\textbf{Student.} I have intensity ratios from a powder behind a graphite 002 monochromator, and I am to find the polarisation of the beam. Why can't I just use $(1+\cos^2 2\theta)/2$?

\textbf{Lecturer.} Because that assumes the answer. Take Thomson scattering, scalar atomic scattering factors and single scattering in the powder. A wave with unit polarisation vector $\mathbf e$ radiates along the unit vector $\mathbf n$ a far field proportional to $\mathbf n\times(\mathbf n\times\mathbf e)$. Resolve $\mathbf e$ into $e_s$, normal to the scattering plane, and $e_p$, in it. At scattering angle $2\theta$ we have $|\mathbf n\cdot\mathbf e|=|e_p|\sin2\theta$, so
\begin{equation}
|\mathbf n\times(\mathbf n\times\mathbf e)|^2=1-|\mathbf n\cdot\mathbf e|^2=|e_s|^2+|e_p|^2\cos^2 2\theta .
\end{equation}

\textbf{Student.} The two components could be coherent. Where is the cross term?

\textbf{Lecturer.} Their scattered fields are orthogonal, so their relative phase drops out. Average over the beam, call $f_s=\langle|e_s|^2\rangle$ the fraction polarised normal to the scattering plane, and write $x=\cos^2 2\theta$. The polarisation factor is
\begin{equation}\label{eq:P}
P=f_s+(1-f_s)\,x .
\end{equation}
Your formula is the case $f_s=1/2$.

\textbf{Student.} Then a monochromator at Bragg angle $\theta_M$ weakens its own $p$ component by $\cos^2 2\theta_M$, and nothing is left to measure.

\textbf{Lecturer.} That depends on the crystal. The scattering amplitude carries a factor $C=1$ for $s$ and $C=|\cos2\theta_M|$ for $p$. Let the source fill the angular range of the reflection uniformly, and define $A$ as the ratio of the integrated reflectivities, $p$ over $s$. An ideal mosaic crystal scatters kinematically, with equal absorption for both components, so its integrated reflectivity goes as $C^2$.

For a thick, non-absorbing perfect crystal in symmetric Bragg geometry, use Darwin's two-beam curve. With $\Delta$ the angle from the centre of the reflection, $w$ the half-width of the plateau for $s$, and $\eta=\Delta/(Cw)$, the reflectivity is 1 for $|\eta|\le1$ and $(|\eta|-\sqrt{\eta^2-1})^2$ outside. Its integral over $\Delta$ is
\begin{equation}
2Cw\left[1+\int_1^\infty\left(\eta-\sqrt{\eta^2-1}\right)^2d\eta\right]=\frac83\,Cw ,
\end{equation}
which is linear in $C$. Hence
\begin{equation}
A_{\rm mos}=\cos^2 2\theta_M ,\qquad A_{\rm perf}=|\cos2\theta_M| .
\end{equation}
For the Cu K$\alpha$ beam we assume a single wavelength $\lambda=1.54$~\AA. The compiled graphite lattice constant $c=6.7076$~\AA\ (Lebedeva 2016) gives the 002 spacing $c/2$, so $\sin\theta_M=\lambda/c$ and $2\theta_M=26.55^\circ$. The two models predict $A_{\rm mos}=0.800$ and $A_{\rm perf}=0.895$.

\textbf{Student.} And if the source is already polarised?

\textbf{Lecturer.} Let a fraction $f_0$ of it be polarised normal to the monochromator's scattering plane. The reflected components are in the ratio
\begin{equation}\label{eq:K}
K=\frac{I_p}{I_s}=A\,\frac{1-f_0}{f_0},
\end{equation}
so $K=A$ for an unpolarised source. If the powder's scattering plane is parallel to the monochromator's, $f_s=1/(1+K)$. If it is perpendicular, the components exchange roles and $f_s=K/(1+K)$. Equation~\eqref{eq:P} gives
\begin{equation}
P_\parallel=\frac{1+Kx}{1+K},\qquad P_\perp=\frac{K+x}{1+K}.
\end{equation}

\textbf{Student.} To extract $K$ from intensities I would still need the structure factors of the powder.

\textbf{Lecturer.} Record each diffraction ring in both planes. We take the grains as randomly oriented, and the Lorentz and absorption factors as equal at the two positions. They cancel in the ratio, along with the structure factor and multiplicity. We allow the two detector arms an unknown efficiency ratio $g$, independent of angle. Then
\begin{equation}
R=\frac{I_\parallel}{I_\perp}=g\,\frac{1+Kx}{K+x}=g\,\frac{1+qt}{1-qt},\qquad
q=\frac{1-K}{1+K},\quad t=\frac{1-x}{1+x}.
\end{equation}
Your data are made for the exercise, with a model powder in the place of corundum, so neither angles nor ratios are properties of a real specimen:

\begin{center}
\begin{tabular}{ccc}
$2\theta$ (degrees) & $R$ & $t$ (computed) \\ \hline
25 & 1.052 & 0.098 \\
45 & 1.086 & 0.333 \\
60 & 1.147 & 0.600 \\
75 & 1.203 & 0.874 \\
90 & 1.221 & 1.000
\end{tabular}
\end{center}

Treat the angles as free of error. Each $y_i=\ln R_i$ has an independent error of zero mean and standard deviation $\sigma=0.005$, rounding included.

\textbf{Student.} That is a nonlinear fit in two unknowns.

\textbf{Lecturer.} One of them separates. With $b=\ln g$ and $m_i(q)=2\,\mathrm{artanh}(qt_i)$, minimise
\begin{equation}
\chi^2=\frac1{\sigma^2}\sum_{i=1}^N\left[y_i-b-m_i(q)\right]^2,\qquad N=5 .
\end{equation}
A bar will denote the mean over the lines. The derivative with respect to $b$ vanishes at $b=\bar y-\bar m$. Inserting this into the condition on $q$ leaves one equation,
\begin{equation}\label{eq:normal}
\sum_i(D_i-\bar D)\left[y_i-m_i(q)\right]=0,\qquad
D_i=\frac{dm_i}{dq}=\frac{2t_i}{1-q^2t_i^2}.
\end{equation}
Its root is $q=0.0855$, with $b=0.0314$ and $\chi^2=2.9$ for three degrees of freedom.

\textbf{Student.} A good fit doesn't tell me how well $q$ is fixed.

\textbf{Lecturer.} Add errors $\epsilon_i$ to data that obey the model, and expand Eq.~\eqref{eq:normal} to first order. The bracket becomes $b+\epsilon_i-D_i\,\delta q$, and the constant $b$ drops out because $\sum_i(D_i-\bar D)=0$. Thus
\begin{equation}
\delta q=\frac1S\sum_i(D_i-\bar D)\,\epsilon_i,\qquad
\delta b=\bar\epsilon-\bar D\,\delta q,\qquad
S=\sum_i(D_i-\bar D)^2 .
\end{equation}
The same vanishing sum makes $\bar\epsilon$ and $\delta q$ uncorrelated. Squaring and averaging, and differentiating $K=(1-q)/(1+q)$, we obtain
\begin{equation}
\sigma_q=\frac{\sigma}{\sqrt S},\qquad
\sigma_b=\sigma\sqrt{\frac1N+\frac{\bar D^2}{S}},\qquad
\sigma_K=\frac{2\sigma_q}{(1+q)^2},
\end{equation}
and $\sigma_g=g\sigma_b$. At the fitted point $\bar D=1.17$ and $S=2.26$, so $\sigma_q=0.0033$ and
\begin{equation}
K=0.842\pm0.006,\qquad g=1.032\pm0.005.
\end{equation}
The information lies in the spread of $t$. Lines at a common $t$ would give $S=0$, and you could not separate polarisation from detector efficiency.

\textbf{Student.} But $g$ is close to one. If I set $g=1$, I get $K=0.809$, which is nearer the mosaic value.

\textbf{Lecturer.} You have forced $q$ to absorb the offset $b$. A fit of $q$ alone responds to errors as $\delta q=\sum_iD_i\epsilon_i/\sum_iD_i^2$, and you have put $\epsilon_i=b$ into every line. To first order the bias is
\begin{equation}
\delta q=b\,\frac{\sum_iD_i}{\sum_iD_i^2}=0.020,
\end{equation}
or 6.1 times $\sigma_q$. Your $\chi^2$ rises to 52 for four degrees of freedom.

The logarithmic ratio $y=\ln R$ is plotted against $t$ for your five lines, together with both fits of $b+2\,\mathrm{artanh}(qt)$. With $g$ free, the curve is nearly straight: its intercept is $b=0.0314$, and its slope, close to $2q$, gives $q=0.0855$. With $g=1$ it must pass through the origin, so it steepens to $q=0.106$, runs below the points at small $t$ and overshoots the one at $t=1$.

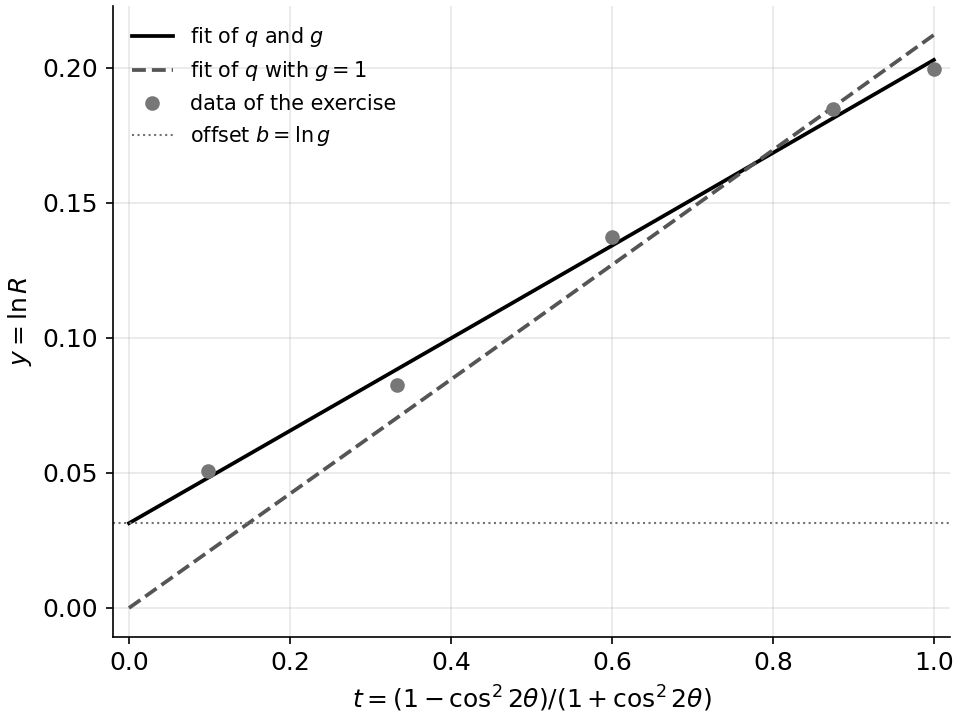

\textbf{Student.} Then I keep $g$. My $K$ lies 7.5 standard errors above $A_{\rm mos}$ and 9.2 below $A_{\rm perf}$. So the crystal fits neither model.

\textbf{Lecturer.} Provided the source is unpolarised. The ratios depend on $A$ and $f_0$ through the single combination \eqref{eq:K}, so any pair with $f_0=A/(A+K)$ fits equally well. An ideal mosaic with $f_0=0.487$ does, and so does a perfect crystal with $f_0=0.515$. If $f_0$ is known independently with standard error $\sigma_f$, the logarithmic derivative of $A=Kf_0/(1-f_0)$ gives
\begin{equation}
\left(\frac{\sigma_A}{A}\right)^2=\left(\frac{\sigma_K}{K}\right)^2+\left(\frac{\sigma_f}{f_0(1-f_0)}\right)^2 .
\end{equation}
With assumed values $f_0=0.5$ and $\sigma_f=0.01$, this is $A=0.842\pm0.034$. Both models now lie within two standard errors.

\textbf{Student.} So I can't correct my powder intensities after all?

\textbf{Lecturer.} You can, because the correction needs $q$, which you have measured, and not $A$ and $f_0$ separately:
\begin{equation}
P_\parallel=\frac{1+x}{2}\,(1+qt),\qquad
\frac{\sigma_P}{P_\parallel}=\frac{t\,\sigma_q}{1+qt}.
\end{equation}
Both $qt$ and this relative error grow with $t$, so they are largest at $2\theta=\pi/2$, where $t=1$. There, dividing a parallel-plane intensity by the unpolarised factor would overestimate the squared structure factor by 8.6\,\%. Dividing by the fitted $P_\parallel$ removes that bias and contributes a relative standard error of 0.31\,\%.